# Why don't my stopping cross-sections for B in Si and Si in B scale with the masses, and what can I extract from them?

## Question

I have total stopping cross-sections (energy lost per unit path, divided by the number density of target atoms) for $^{11}$B in amorphous $^{28}$Si and for $^{28}$Si in amorphous $^{11}$B, at three common velocities. The values are made for the exercise and rounded to three figures. Each has an independent standard error of 2 % of its value, rounding included.

I label boron 1 and silicon 2, with $Z_1=5$, $Z_2=14$, $M_1$ = 11.009 amu and $M_2$ = 27.977 amu. The total for B in Si is $Y_1$, and that for Si in B is $Y_2$.

| $v$ (km/s) | B energy (keV) | Si energy (keV) | $Y_1$ (eV Å²) | $Y_2$ (eV Å²) | $Y_1/Y_2$ |
|---|---|---|---|---|---|
| 200 | 2.28 | 5.80 | 170 | 325 | 0.523 |
| 400 | 9.13 | 23.2 | 286 | 562 | 0.509 |
| 800 | 36.5 | 92.8 | 378 | 560 | 0.675 |

From the reciprocity of nuclear stopping I expected the ratio $M_1/M_2$ = 0.394, but all three of my ratios are larger. What does the theorem require? Can I get the B–Si potential and the electronic stopping out of these six numbers, and how do the errors carry over?

## Answer

Reciprocity is a statement about the elastic part of the stopping, and your numbers are totals. Because the theorem fixes the ratio of the two elastic parts, the excess in your ratios can be used to separate them from an electronic term. The elastic parts then determine a one-parameter potential.

### 1. Where the mass ratio comes from

Take classical, non-relativistic motion and independent binary collisions with free target atoms that are at rest and randomly placed. Each collision is elastic and governed by one central potential $V(r)$, the same whichever atom is the projectile.

The relative motion is that of a particle of reduced mass $\mu=M_1M_2/(M_1+M_2)$ and energy $E_r=\mu v^2/2$. At impact parameter $p$ its deflection in the centre-of-mass frame is

$$\theta=\pi-2\int_{r_0}^{\infty}\frac{p\,dr}{r^2\sqrt{1-V(r)/E_r-p^2/r^2}},\tag{1}$$

where $r_0$ is the outermost zero of the radicand. The masses enter through $\mu$, which is symmetric in them. At equal $v$ both arrangements therefore have the same $\theta(p)$ and the same transport cross-section, taken to be finite:

$$\sigma_{\rm tr}=\int_0^\infty(1-\cos\theta)\,2\pi p\,dp .$$

Let atom 1 be the projectile. In the centre-of-mass frame atom 2 moves with speed $\mu v/M_2$, and the collision turns its velocity through $\theta$. Its recoil speed in the laboratory is then $2(\mu v/M_2)\sin(\theta/2)$, and the energy it receives is

$$T=\frac{\mu^2v^2}{M_2}(1-\cos\theta).$$

Integration over $2\pi p\,dp$ gives the nuclear stopping cross-section $S_{12}=\mu^2v^2\sigma_{\rm tr}/M_2$. Exchanging the labels gives $S_{21}=\mu^2v^2\sigma_{\rm tr}/M_1$. With the mass fractions $w_i=M_i/(M_1+M_2)$ these become

$$S_{12}=w_1Q,\qquad S_{21}=w_2Q,\qquad Q=\mu v^2\sigma_{\rm tr},\tag{2}$$

so that

$$\boxed{\frac{S_{12}}{S_{21}}=\frac{M_1}{M_2}\quad\text{at equal }v.}$$

A single function $Q(v)$, the sum of the two nuclear cross-sections, describes both arrangements. Equal velocity means laboratory energies in the ratio $M_1/M_2$, as in your table.

### 2. Separating the two losses without a potential

Assume that each total is the sum of the nuclear term and an electronic term $S_e(v)$, and that $S_e$ is the same in both arrangements at equal velocity. This equality is a premise of the model, separate from the theorem, and section 6 drops it. Then

$$Y_1=w_1Q+S_e,\qquad Y_2=w_2Q+S_e .$$

With $\Delta=w_2-w_1$ = 0.435, the solution is

$$Q=\frac{Y_2-Y_1}{\Delta},\qquad S_e=\frac{w_2Y_1-w_1Y_2}{\Delta}.\tag{3}$$

The second formula can be rearranged to

$$\frac{Y_1}{Y_2}-\frac{M_1}{M_2}=\frac{\Delta\,S_e}{w_2Y_2}.$$

Any positive $S_e$ thus raises the ratio above $M_1/M_2$, which is the direction you found.

Write $u(\cdot)$ for a standard error, and $u_i=\rho Y_i$ for the errors of the data, with $\rho$ = 2 %. Equation (3) is linear in two independent quantities, so

$$u^2(Q)=\frac{u_1^2+u_2^2}{\Delta^2},\qquad u^2(S_e)=\frac{w_2^2u_1^2+w_1^2u_2^2}{\Delta^2},$$

$$\operatorname{cov}(Q,S_e)=-\frac{w_2u_1^2+w_1u_2^2}{\Delta^2}.$$

Both errors grow as $1/\Delta$ when the masses approach each other: the separation rests on the mass contrast. The covariance is negative, so an overestimate of the nuclear part tends to come with an underestimate of the electronic part. Your data give:

| $v$ (km/s) | $Q$ (eV Å²) | $S_e$ (eV Å²) | $S_e/v$ (eV Å² s/km) |
|---|---|---|---|
| 200 | 356 ± 17 | 69 ± 7 | 0.347 ± 0.035 |
| 400 | 634 ± 29 | 107 ± 12 | 0.267 ± 0.030 |
| 800 | 418 ± 31 | 260 ± 14 | 0.325 ± 0.018 |

Each entry of the last column lies within two standard errors of one constant. I therefore adopt $S_e=kv$, with $k$ to be inferred.

### 3. A potential to fit

Assume a Coulomb repulsion that is cut off at an unknown screening radius $a$:

$$V(r)=\kappa\left(\frac1r-\frac1a\right)\ \ (r<a),\qquad V(r)=0\ \ (r\ge a).$$

The nuclear charges fix $\kappa=Z_1Z_2e^2/(4\pi\varepsilon_0)$ = 1008 eV Å. The values of $a$ and $k$ found below belong to this model and these data, and are not claimed as properties of real boron or silicon.

Define

$$d=\frac{\kappa}{E_r},\qquad \beta=\frac ad,\qquad g=4\beta(1+\beta),\qquad x=\frac pa .$$

There is no deflection for $x\ge1$. For $x<1$ substitute $\xi=a/r$ in (1). The region outside the cut-off, $0<\xi<1$, contributes $\arcsin x$ to the integral. Inside, the radicand is

$$1+\frac{1-\xi}{\beta}-x^2\xi^2=\frac{1+gx^2}{4\beta^2x^2}-\left(x\xi+\frac1{2\beta x}\right)^2 .$$

Integrating from $\xi=1$ to the turning point gives an arccosine, and altogether

$$\frac\theta2=\frac\pi2-\arcsin x-\arccos\frac{1+2\beta x^2}{\sqrt{1+gx^2}} .$$

The last angle has the sine $2\beta x\sqrt{1-x^2}/\sqrt{1+gx^2}$. The addition theorem then yields

$$\sin^2\frac\theta2=\frac{1-x^2}{1+gx^2}.\tag{4}$$

With $1-\cos\theta=2\sin^2(\theta/2)$ and $y=x^2$,

$$\sigma_{\rm tr}=2\pi a^2\int_0^1\frac{1-y}{1+gy}\,dy=2\pi a^2\,\frac{(1+g)\ln(1+g)-g}{g^2}.\tag{5}$$

The model prediction is $Q(v;a)=2E_r\sigma_{\rm tr}$.

This relation has a unique inverse. In terms of $p$, the right side of (4) reads

$$\frac{1-p^2/a^2}{1+4(p/d)^2(1+d/a)} .$$

At fixed $p$ and $E_r$, a larger $a$ raises the numerator and lowers the denominator, and it also widens the range of $p$ that scatters. Hence $\sigma_{\rm tr}$ increases strictly with $a$. By (5) it behaves as $\pi a^2$ for $a\to0$ and as $\pi d^2\ln\beta$ for $a\to\infty$, so it takes every positive value once. Each positive $Q$ determines one radius.

### 4. The radius from each velocity

The sensitivity of the nuclear stopping to the radius is $\eta=\partial\ln Q/\partial\ln a$ at fixed $v$. Differentiating (5), with $d\ln g/d\ln\beta=(1+2\beta)/(1+\beta)$, gives

$$\eta=2+\frac{1+2\beta}{1+\beta}\left[\frac{g\ln(1+g)}{(1+g)\ln(1+g)-g}-2\right].$$

To first order in the errors, $\delta a/a=\delta Q/(\eta Q)$. Together with (3) this gives

$$\frac{u(a)}a=\frac1\eta\,\frac{u(Q)}Q=\frac\rho\eta\,\frac{\sqrt{Y_1^2+Y_2^2}}{Y_2-Y_1}.\tag{6}$$

The error of the data is multiplied by two factors: one from taking the difference of the totals, and $1/\eta$ from inverting the scattering problem. Solving $Q(v;a)=Q$ row by row gives:

| $v$ (km/s) | $\beta$ | $\eta$ | $u(Q)/Q$ (%) | $u(a)/a$ (%) | $a$ (Å) |
|---|---|---|---|---|---|
| 200 | 0.378 | 1.60 | 4.7 | 2.9 | 0.233 ± 0.007 |
| 400 | 1.65 | 1.02 | 4.6 | 4.5 | 0.255 ± 0.011 |
| 800 | 5.62 | 0.593 | 7.4 | 12.5 | 0.216 ± 0.027 |

The slowest pair fixes the radius best. The fastest pair has both the largest relative error in $Q$ and the smallest $\eta$, and its relative error in $a$ is more than three times that of the slowest.

### 5. Fitting all six numbers together

The row-by-row inversion leaves $S_e$ free at each velocity. To impose $S_e=kv$ and a common radius, number the data $n=1,\dots,6$ and minimise

$$\chi^2=\sum_n\frac{\left[Y_n-w_nQ(v_n;a)-kv_n\right]^2}{u_n^2},$$

where $w_n$ is $w_1$ for B in Si and $w_2$ for Si in B. At fixed $a$ the minimum lies at

$$k=\frac{\sum_n v_n\left[Y_n-w_nQ(v_n;a)\right]/u_n^2}{\sum_n v_n^2/u_n^2},$$

which leaves a search in the single variable $a$.

For the errors, hold the weights fixed and linearise the model about the minimum in the parameters $(\ln a,\,k)$. Row $n$ of the weighted Jacobian $J$ is

$$\frac1{u_n}\left(w_nQ_n\eta_n,\ \ v_n\right),$$

with $Q_n$ and $\eta_n$ evaluated at $v_n$ and the fitted radius. If the data change by $\delta Y_n$, the normal equations give

$$\begin{pmatrix}\delta\ln a\\ \delta k\end{pmatrix}=(J^{\mathsf T}J)^{-1}J^{\mathsf T}\mathbf b,\qquad b_n=\frac{\delta Y_n}{u_n}.\tag{7}$$

For independent errors $\mathbf b$ has the unit matrix as its covariance. The covariance of the parameters is therefore $(J^{\mathsf T}J)^{-1}$. The result is

- $a$ = 0.239 ± 0.003 Å, a relative error of 1.4 %;
- $k$ = 0.311 ± 0.008 eV Å² s/km, a relative error of 2.6 %;
- a correlation coefficient of -0.66 between the two.

The minimum is $\chi^2$ = 3.9, against an expectation of $6-2=4$ for the linearised model. Each radius of section 4 lies within two of its own standard errors of the joint value.

At 400 km/s, equations (2) and (5) now give the nuclear parts: $S_{12}$ = 168 ± 2 eV Å² for B in Si and $S_{21}$ = 426 ± 6 eV Å² for Si in B. Both have the relative error $\eta\,u(a)/a$, and it cancels in their ratio.

The nuclear parts $S_{12}$ and $S_{21}$, drawn against $v$ on logarithmic axes for $a$ = 0.239 Å, keep a constant vertical distance, because their ratio is $M_1/M_2$ at every velocity. Adding the same $kv$ to both, with $k$ = 0.311 eV Å² s/km, gives the fitted totals, which follow your six points. The totals lie closer together than the nuclear parts, and this is the excess you found in $Y_1/Y_2$.

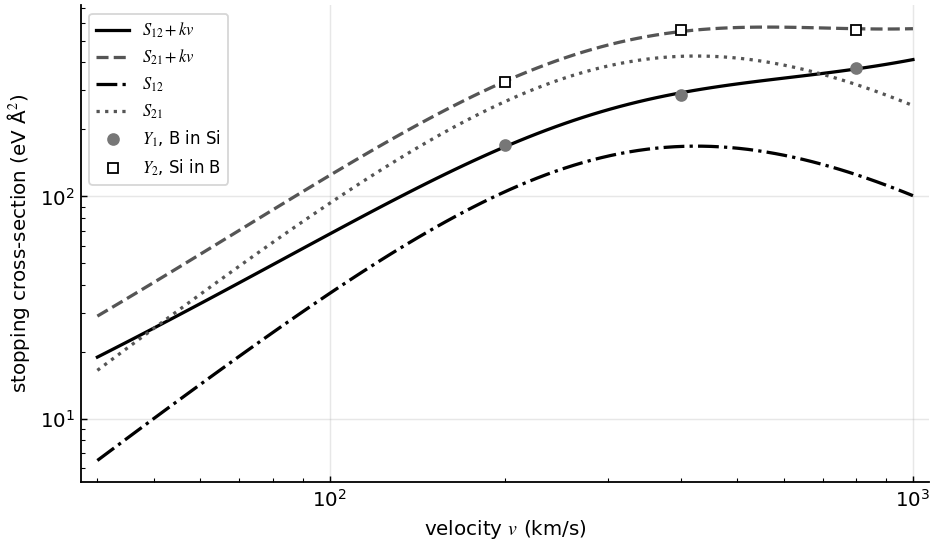

### 6. Errors shared by a whole column

**Calibration.** Suppose that a wrong areal density of one target multiplies all the $Y_1$ by $1+c_1$, or all the $Y_2$ by $1+c_2$. Then $b_n=c_i/\rho$ for the three affected data and zero for the others, and (7) gives:

| Column in error | $(\delta a/a)/c_i$ | $(\delta k/k)/c_i$ |
|---|---|---|
| B in Si | -0.03 | 1.44 |
| Si in B | 0.62 | 0.04 |

In this fit the calibration for Si in B acts mainly on the radius, and that for B in Si mainly on the electronic coefficient. A value $c_2$ = 2.2 % shifts $a$ by one standard error, and $c_1$ = 1.8 % does the same to $k$.

**Unequal electronic terms.** Let the electronic terms be $k_1v$ for B in Si and $k_2v$ for Si in B. Applying (3) to such data returns

$$Q_{\rm app}=Q+\frac{(k_2-k_1)v}{\Delta},\qquad S_{e,\rm app}=\frac{w_2k_1-w_1k_2}{\Delta}\,v .$$

The apparent electronic term is still proportional to $v$. The constancy of $S_e/v$ in section 2 is therefore no test of $k_1=k_2$. Indeed, for any constant $\lambda$ the replacement

$$Q\to Q+\lambda v,\qquad k_i\to k_i-w_i\lambda$$

leaves every total unchanged. Without a form for $Q(v)$, measurements at further velocities cannot determine $k_2-k_1$.

Equation (5) supplies such a form. Repeat the fit with one coefficient for each arrangement, so that the second column of $J$ splits into two. This gives

- $a$ = 0.239 ± 0.003 Å;
- $k_1$ = 0.312 ± 0.008 and $k_2$ = 0.306 ± 0.015 eV Å² s/km;
- $\chi^2$ = 3.7, for three degrees of freedom.

The variance of the difference is $u^2(k_1)+u^2(k_2)-2\operatorname{cov}(k_1,k_2)$, so $k_2-k_1$ = -0.006 ± 0.014 eV Å² s/km. The difference is smaller than its standard error, and freeing it moves the radius by less than one standard error. Within the cut-off Coulomb model, your six numbers are consistent with one screening radius, one electronic coefficient, and nuclear stopping cross-sections in the ratio $M_1/M_2$.